\section*{One relaxation step from minority supply in inversion}

I want the small-signal admittance of a gate stack in inversion when the minority carriers reach the interface through a finite conductance. The target is the shape of the capacitance step and the two peaks that it produces, one in $G/\omega$ and one in $-\omega\,dC/d\omega$.

\subsection*{Premises and conventions}

The substrate is p-type, so the minority carriers are electrons. All capacitances, conductances and charges are per unit area. Small signals vary as $e^{i\omega t}$ with $\omega>0$, and the substrate bulk is the zero of potential. I write the admittance as
\begin{equation}
Y=G+i\omega C ,\qquad C^{*}\equiv\frac{Y}{i\omega}=C-\frac{iG}{\omega}.
\label{eq:conv}
\end{equation}

I use these premises:
\begin{enumerate}
\item The stack is laterally uniform. The gate insulator is lossless with capacitance $C_{ox}$. There is no leakage, no trap charge response and no series resistance.
\item The majority carriers follow the signal without delay. The depletion charge then depends on the surface potential alone, with differential capacitance $C_D$.
\item The inversion electrons form a sheet at the interface. Their charge depends on the difference between the surface potential and the electron quasi-Fermi potential, with differential capacitance $C_{inv}$.
\item At the bias point the electron quasi-Fermi potential equals that of the bulk. A small deviation $u$ drives a supply current $G_m u$, with $G_m$ independent of $\omega$ and no charge storage along the supply path.
\end{enumerate}

\subsection*{From charge balance to the surface capacitance}

Let $v_g$ be the gate voltage amplitude and $v_s$ the surface potential amplitude. The charge amplitudes on the gate, in the depletion layer and in the inversion sheet are
\begin{equation}
\delta Q_g=C_{ox}(v_g-v_s),\quad
\delta Q_D=-C_Dv_s,\quad
\delta Q_n=-C_{inv}(v_s-u).
\label{eq:charges}
\end{equation}
The minus signs appear because a higher surface potential exposes more acceptor charge and attracts more electrons. Overall neutrality requires
\begin{equation}
C_{ox}(v_g-v_s)=C_Dv_s+C_{inv}(v_s-u).
\label{eq:neutral}
\end{equation}

A positive $u$ means a lower electron quasi-Fermi energy at the interface than in the bulk, so electrons flow into the sheet and make its charge more negative. Hence $i\omega\,\delta Q_n=-G_mu$, or
\begin{equation}
i\omega C_{inv}(v_s-u)=G_mu .
\label{eq:supply}
\end{equation}
This gives $u=i\omega C_{inv}v_s/(G_m+i\omega C_{inv})$, and therefore
\begin{equation}
C_{inv}(v_s-u)=\frac{C_{inv}}{1+i\omega C_{inv}/G_m}\,v_s .
\label{eq:sheet}
\end{equation}
The right side of \eqref{eq:neutral} is now $C_s^{*}v_s$, where
\begin{equation}
C_s^{*}=C_D+\frac{C_{inv}}{1+i\omega C_{inv}/G_m}.
\label{eq:cs}
\end{equation}
As a circuit, $C_{inv}$ and $G_m$ are in series, and this branch is parallel to $C_D$.

\subsection*{The stack has one pole}

The gate current is $i\omega\,\delta Q_g$, so $C^{*}=\delta Q_g/v_g$. From \eqref{eq:neutral}, $v_s/v_g=C_{ox}/(C_{ox}+C_s^{*})$, and
\begin{equation}
C^{*}=C_{ox}-\frac{C_{ox}^{2}}{C_{ox}+C_s^{*}} .
\label{eq:series}
\end{equation}
I set $S=C_{ox}+C_D$ and separate the value for a sheet that does not respond:
\begin{equation}
C_\infty=C_{ox}-\frac{C_{ox}^{2}}{S}=\frac{C_{ox}C_D}{C_{ox}+C_D}.
\label{eq:cinf}
\end{equation}
The remainder is
\begin{align}
C^{*}-C_\infty
&=C_{ox}^{2}\left[\frac1S-\frac{1+i\omega C_{inv}/G_m}{S(1+i\omega C_{inv}/G_m)+C_{inv}}\right]\nonumber\\
&=\frac{C_{ox}^{2}}{S}\,\frac{C_{inv}}{S+C_{inv}+i\omega SC_{inv}/G_m}.
\label{eq:remainder}
\end{align}
With the definitions
\begin{equation}
\Delta C=\frac{C_{ox}^{2}}{C_{ox}+C_D},\qquad
\tau=\frac{C_{ox}+C_D}{G_m},\qquad
\eta=\frac{C_{inv}}{C_{ox}+C_D+C_{inv}},
\label{eq:defs}
\end{equation}
division of numerator and denominator by $S+C_{inv}$ gives
\begin{equation}
C^{*}=C_\infty+\frac{\eta\,\Delta C}{1+i\omega\eta\tau}.
\label{eq:general}
\end{equation}
This is a Debye step for any positive $C_{inv}$. A finite $C_{inv}$ multiplies the height and the relaxation time by the same factor $\eta<1$.

\subsection*{Large inversion capacitance}

For $C_{inv}\to\infty$ at fixed $C_{ox}$, $C_D$ and $G_m$, $\eta\to1$. I check that this limit needs no condition on the frequency. Since $\eta/(1+i\omega\eta\tau)=1/(\eta^{-1}+i\omega\tau)$, the change in $C^{*}$ caused by replacing $\eta$ with 1 has the modulus
\begin{equation}
\Delta C\,\frac{\eta^{-1}-1}{|\eta^{-1}+i\omega\tau|\,|1+i\omega\tau|}
\le\Delta C\,(1-\eta)=\frac{C_{ox}^{2}}{C_{ox}+C_D+C_{inv}} .
\label{eq:bound}
\end{equation}
The inequality uses $|\eta^{-1}+i\omega\tau|\ge\eta^{-1}$ and $|1+i\omega\tau|\ge1$. The bound does not contain $\omega$ and vanishes in the limit. The criterion for a large inversion capacitance is thus $C_{inv}\gg C_{ox}+C_D$.

In the limit, $G_m$ lies directly parallel to $C_D$, and
\begin{equation}
C^{*}=\frac{C_{ox}C_D}{C_{ox}+C_D}+\frac{\Delta C}{1+i\omega\tau}.
\label{eq:debye}
\end{equation}
For $\omega\to0$ the capacitance is $C_\infty+\Delta C=C_{ox}$. For $\omega\to\infty$ it is the series value $C_\infty$. The height of the step is therefore $C_{ox}^{2}/(C_{ox}+C_D)$.

\subsection*{Two peaks of equal height}

Let $x=\omega\tau$. The real and imaginary parts of \eqref{eq:debye}, read with \eqref{eq:conv}, are
\begin{equation}
C=C_\infty+\frac{\Delta C}{1+x^{2}},\qquad
\frac{G}{\omega}=\Delta C\,\frac{x}{1+x^{2}}.
\label{eq:parts}
\end{equation}
Because $\omega\,d/d\omega=x\,d/dx$,
\begin{equation}
-\omega\frac{dC}{d\omega}=\Delta C\,\frac{2x^{2}}{(1+x^{2})^{2}}
=\frac{2}{\Delta C}\left(\frac{G}{\omega}\right)^{2}.
\label{eq:square}
\end{equation}

The maximum of the first curve follows from $(1-x)^{2}\ge0$, which is the same statement as
\begin{equation}
\frac{x}{1+x^{2}}\le\frac12 ,
\label{eq:half}
\end{equation}
with equality if and only if $x=1$. By \eqref{eq:square} the second curve is an increasing function of the first, which is positive. Its maximum therefore lies at the same $x=1$, and its value there is $(2/\Delta C)(\Delta C/2)^{2}=\Delta C/2$. The result is
\begin{equation}
\omega_p=\frac{G_m}{C_{ox}+C_D},\qquad
\left.\frac{G}{\omega}\right|_{\omega_p}
=\left.-\omega\frac{dC}{d\omega}\right|_{\omega_p}
=\frac{C_{ox}^{2}}{2(C_{ox}+C_D)} .
\label{eq:result}
\end{equation}

The curves coincide at the peak and differ elsewhere. Their ratio is
\begin{equation}
\frac{-\omega\,dC/d\omega}{G/\omega}=\frac{2x}{1+x^{2}}\le1 ,
\label{eq:ratio}
\end{equation}
so $G/\omega$ lies above the derivative curve on both sides. The areas over $\ln\omega$ confirm the difference:
\begin{equation}
\int_{0}^{\infty}\frac{G}{\omega}\,\frac{d\omega}{\omega}=\frac{\pi}{2}\Delta C,\qquad
\int_{0}^{\infty}\left(-\omega\frac{dC}{d\omega}\right)\frac{d\omega}{\omega}=\Delta C .
\label{eq:areas}
\end{equation}

I can also invert \eqref{eq:result}. If $P$ denotes the common peak height and $C_{ox}$ is known from the low-frequency plateau, then
\begin{equation}
C_D=\frac{C_{ox}^{2}}{2P}-C_{ox},\qquad
G_m=\omega_p\,\frac{C_{ox}^{2}}{2P}.
\label{eq:inverse}
\end{equation}

For finite $C_{inv}$ the same argument applies to \eqref{eq:general} with $x=\omega\eta\tau$. Both peaks then have the height $\eta\,\Delta C/2$ and lie at $\omega_p/\eta$. Their equality survives, while their common height falls and their frequency rises.

\subsection*{Depletion capacitance for the illustration}

I need $C_D$ at a given surface band bending $\psi_s>0$. I take fully ionised acceptors of uniform density $N_A$, nondegenerate holes and a thick substrate with permittivity $\varepsilon_s$. Below the electron sheet, with $V_T=k_BT/q$ and depth $z$, Poisson's equation reads
\begin{equation}
\frac{d^{2}\psi}{dz^{2}}=\frac{qN_A}{\varepsilon_s}\left(1-e^{-\psi/V_T}\right).
\label{eq:poisson}
\end{equation}
I multiply by $d\psi/dz$ and integrate from the neutral bulk, where $\psi$ and $d\psi/dz$ vanish. Gauss's law then gives the magnitude of the depletion charge:
\begin{equation}
|Q_D|=\varepsilon_s\left|\frac{d\psi}{dz}\right|_{0}
=\sqrt{2\varepsilon_sqN_A\left[\psi_s-V_T\left(1-e^{-\psi_s/V_T}\right)\right]} .
\label{eq:qd}
\end{equation}
Differentiation with respect to $\psi_s$ yields
\begin{equation}
C_D=\frac{\varepsilon_sqN_A\left(1-e^{-\psi_s/V_T}\right)}{|Q_D|}.
\label{eq:cd}
\end{equation}

\subsection*{Illustration: HfO$_2$/GeO$_2$ on p-Ge}

I take a model stack at 300 K with 8 nm of HfO$_2$ on 1.2 nm of GeO$_2$. The assumed relative permittivities are 20 and 6. The two layers are in series, so
\begin{equation}
\frac1{C_{ox}}=\frac{t_{\mathrm{HfO_2}}}{\varepsilon_0\kappa_{\mathrm{HfO_2}}}
+\frac{t_{\mathrm{GeO_2}}}{\varepsilon_0\kappa_{\mathrm{GeO_2}}},
\label{eq:oxide}
\end{equation}
which gives $C_{ox}=$ 1.48 $\mu$F\,cm$^{-2}$.

For Ge I use the compiled static dielectric constant 16.2 (Ioffe Institute). The acceptor density is 10¹⁷ cm$^{-3}$, and I represent the inversion bias by an assumed band bending of 0.65 V. Equation \eqref{eq:cd} then gives $C_D=$ 0.136 $\mu$F\,cm$^{-2}$.

With an assumed supply conductance of 0.05 S\,cm$^{-2}$, the limit of large $C_{inv}$ gives these model values:
\begin{itemize}
\item step height $\Delta C=$ 1.35 $\mu$F\,cm$^{-2}$;
\item common peak height $\Delta C/2=$ 0.676 $\mu$F\,cm$^{-2}$;
\item peak position $\omega_p=$ 31.0 ms$^{-1}$, or $\omega_p/2\pi=$ 4.94 kHz.
\end{itemize}

To see the effect of a finite inversion capacitance, I assume $C_{inv}=$ 30 $\mu$F\,cm$^{-2}$ with the other values unchanged. Then $\eta=$ 0.949. Both peaks move to 5.20 kHz, and their common height becomes 0.641 $\mu$F\,cm$^{-2}$.

Frequency $\omega/2\pi$ is the variable in the plot of $C$, $G/\omega$ and $-\omega\,dC/d\omega$ for the limit of large $C_{inv}$, with $C_{ox}=$ 1.48 $\mu$F\,cm$^{-2}$, $C_D=$ 0.136 $\mu$F\,cm$^{-2}$ and $G_m=$ 0.05 S\,cm$^{-2}$ held fixed. The two peaks touch at $\omega_p/2\pi$, where $C$ is halfway down its step. On both sides of this frequency $G/\omega$ lies above the narrower derivative curve.

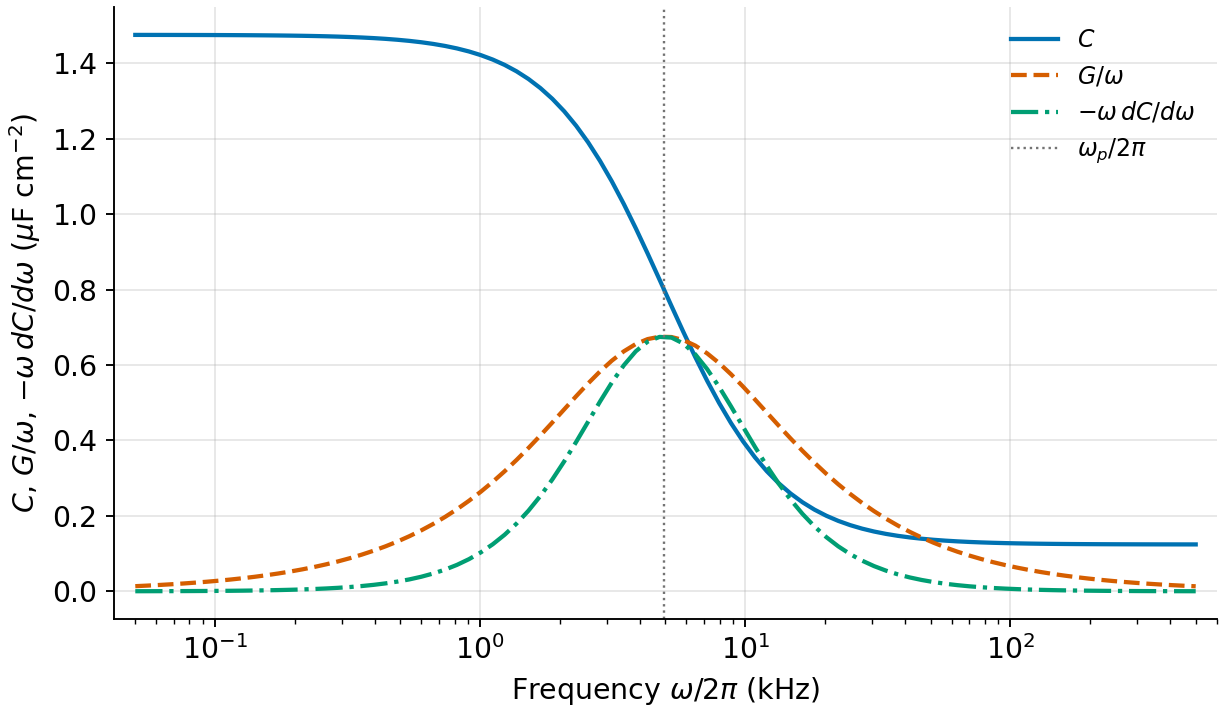

